# Does a more resistive reset switch make a pixel node noisier?

## Question

I am modelling the sense node of a CMOS image sensor. A transistor switch connects the node to a reset supply $V_R$, then opens and leaves the charge on the node floating. My model has these data:

- node capacitance $C$ = 2 fF, temperature $T$ = 300 K;
- the closed switch is a linear resistor $R$, for which I compare two assumed values, 10 kΩ and 100 kΩ;
- every reset starts from the same known charge;
- the switch opens instantaneously and injects no charge, and the open node does not leak.

The voltage noise of a resistor has spectral density $4kTR$, so I expected the larger resistor to give $\sqrt{10}$ times the rms noise.

1. What is the reset noise in volts and in electrons rms, after a long reset?
2. How does it depend on $R$?
3. How long must the switch stay closed for the charge variance to come within 1% of its final value?

## Answer

The noise is **18.0 electrons rms**, or 1.44 mV rms, for both resistors. A larger $R$ raises the noise density but narrows the bandwidth by the same factor. What $R$ does change is the time needed to reach this noise.

### Equation of motion

Let $Q$ be the deviation of the node charge from its mean reset value $CV_R$. While the switch is closed, the voltages around the loop give

$$R\frac{dQ}{dt}=-\frac{Q}{C}+V_n(t).$$

I take the thermal voltage $V_n$ to be classical white noise of zero mean:

$$\langle V_n(t)V_n(t')\rangle=\Gamma\,\delta(t-t').$$

The strength $\Gamma$ is still unknown. With $\tau=RC$, the solution is

$$Q(t)=Q(0)e^{-t/\tau}+\frac1R\int_0^t e^{-(t-s)/\tau}V_n(s)\,ds.$$

The first term is the mean, because $Q(0)$ is known. The second term gives the variance. Its square contains a double integral, which the delta function reduces to a single one:

$$\sigma_Q^2(t)=\frac{\Gamma}{R^2}\int_0^t e^{-2(t-s)/\tau}ds=\frac{\Gamma C}{2R}\left(1-e^{-2t/\tau}\right).$$

### Fixing the noise strength by equilibrium

The energy of the capacitor plus the ideal supply is $Q^2/(2C)$ up to a constant. In equilibrium at temperature $T$, the charge therefore has the Boltzmann weight $e^{-Q^2/(2CkT)}$. This is a Gaussian with

$$\langle Q^2\rangle=kTC,\qquad\text{equivalently}\qquad \frac{\langle Q^2\rangle}{2C}=\frac{kT}{2}.$$

The long-time variance $\Gamma C/(2R)$ must equal $kTC$, so

$$\Gamma=2kTR.$$

I use the one-sided spectral density, defined for $f\ge0$ so that its integral over $f$ is the variance. With $\omega=2\pi f$,

$$S_V(f)=2\int_{-\infty}^{\infty}\langle V_n(t)V_n(t+s)\rangle e^{-i\omega s}ds=2\Gamma=4kTR.$$

This is your $4kTR$. It describes the noise source in series with the resistor, whereas the reset noise is the fluctuation across the capacitor.

### From the resistor to the node

For a Fourier component proportional to $e^{i\omega t}$, the equation of motion gives the node voltage $V_C=Q/C$ as $V_n/(1+i\omega RC)$. Its stationary spectrum is therefore

$$S_C(f)=\frac{4kTR}{1+(\omega RC)^2}.$$

The noise bandwidth $B$ is the width of a rectangular band that has the same low-frequency density and the same area:

$$B=\int_0^\infty\frac{df}{1+(2\pi fRC)^2}=\frac{1}{4RC}=\frac{\pi}{2}f_c,\qquad f_c=\frac{1}{2\pi RC}.$$

Here $f_c$ is the frequency at which $S_C$ has fallen to half its low-frequency value. The variance is

$$\langle V_C^2\rangle=4kTR\cdot\frac{1}{4RC}=\frac{kT}{C},$$

and $R$ has cancelled.

### 1. Numbers for the node

The thermal energy is $kT$ = 4.14 × 10⁻²¹ J. The rms voltage is

$\sqrt{kT/C}$ = 0.00144 V = 1.44 mV,

where the units work out because J/F = V². For the charge, J·F = C², so

$\sqrt{kTC}$ = 2.88 × 10⁻¹⁸ C.

Opening the switch instantaneously freezes the charge present at that moment. Over many long resets, the held charge therefore has this same rms spread. Dividing by the elementary charge $q$ = 1.602 × 10⁻¹⁹ C gives

$n_\text{rms}=\sqrt{kTC}/q$ = **18.0 electrons**.

### 2. The two resistors compared

| Quantity | $R$ = 10 kΩ | $R$ = 100 kΩ |
|---|---:|---:|
| $4kTR$ (V²/Hz) | 1.66 × 10⁻¹⁶ | 1.66 × 10⁻¹⁵ |
| $f_c$ (GHz) | 7.96 | 0.796 |
| $B=1/(4RC)$ (GHz) | 12.5 | 1.25 |
| $\sqrt{4kTR\,B}$ (mV) | 1.44 | 1.44 |
| $C\sqrt{4kTR\,B}/q$ (electrons) | 18.0 | 18.0 |

The density grows tenfold and the bandwidth shrinks tenfold, so the last two rows agree between the columns.

Be careful to multiply by $B$ and not by $f_c$. Using $f_c$ would make the variance too small by the factor $2/\pi$ and would give 14.3 electrons.

### 3. How long the switch must stay closed

With $\Gamma=2kTR$, the variance during the reset is

$$\sigma_Q^2(t)=kTC\left(1-e^{-2t/\tau}\right).$$

Let $\varepsilon$ be the allowed fractional shortfall. Setting $e^{-2t/\tau}=\varepsilon$ gives

$$t_\varepsilon=\frac{RC}{2}\ln\frac1\varepsilon.$$

For $\varepsilon$ = 1%, this is 2.30 time constants:

- $R$ = 10 kΩ: $\tau$ = 20.0 ps and $t_\varepsilon$ = 46.1 ps;
- $R$ = 100 kΩ: $\tau$ = 200 ps and $t_\varepsilon$ = 461 ps.

The mean charge settles more slowly than the variance, because it decays as $e^{-t/\tau}$ and not as $e^{-2t/\tau}$. At $t_\varepsilon$ a fraction $\sqrt\varepsilon$, here 10%, of the initial deviation remains. Opening the switch earlier lowers the random spread, but it leaves a larger part of that deviation on the node.

Does the larger resistor ever make the node noisier? The plot shows the rms charge noise $\sigma_Q/q$ against the time the switch stays closed, for $R$ = 10 kΩ and 100 kΩ at $C$ = 2 fF and $T$ = 300 K. The curve for the larger resistor rises later, and both level off at the same 18.0 electrons.

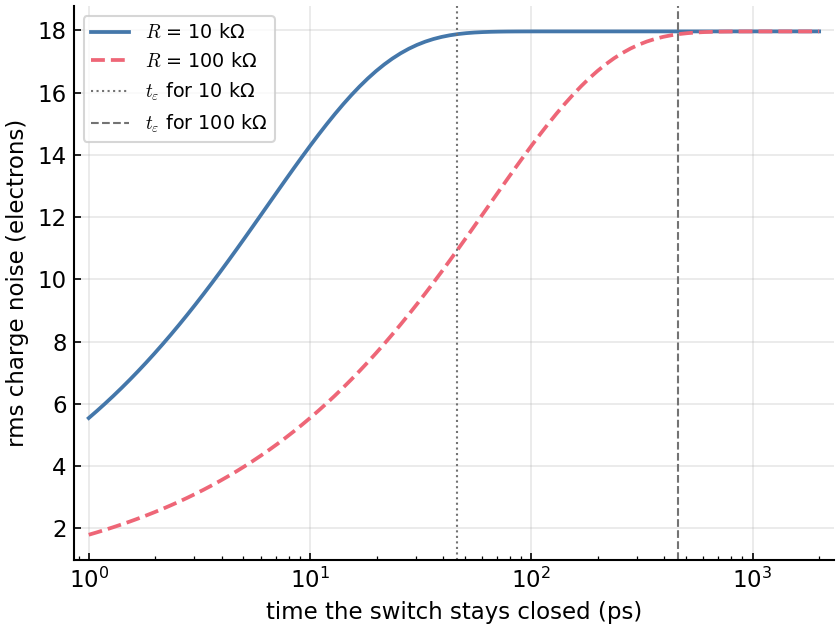

### What to change if you want fewer noise electrons

In this model, after a long reset, the parameters left are $C$ and $T$. At fixed $T$,

$$n_\text{rms}\propto\sqrt C,\qquad V_\text{rms}\propto\frac{1}{\sqrt C}.$$

Halving the capacitance to 1 fF lowers the noise to 12.7 electrons, while the rms voltage rises to 2.04 mV. A smaller node is thus quieter when you count charge, although its voltage fluctuates more.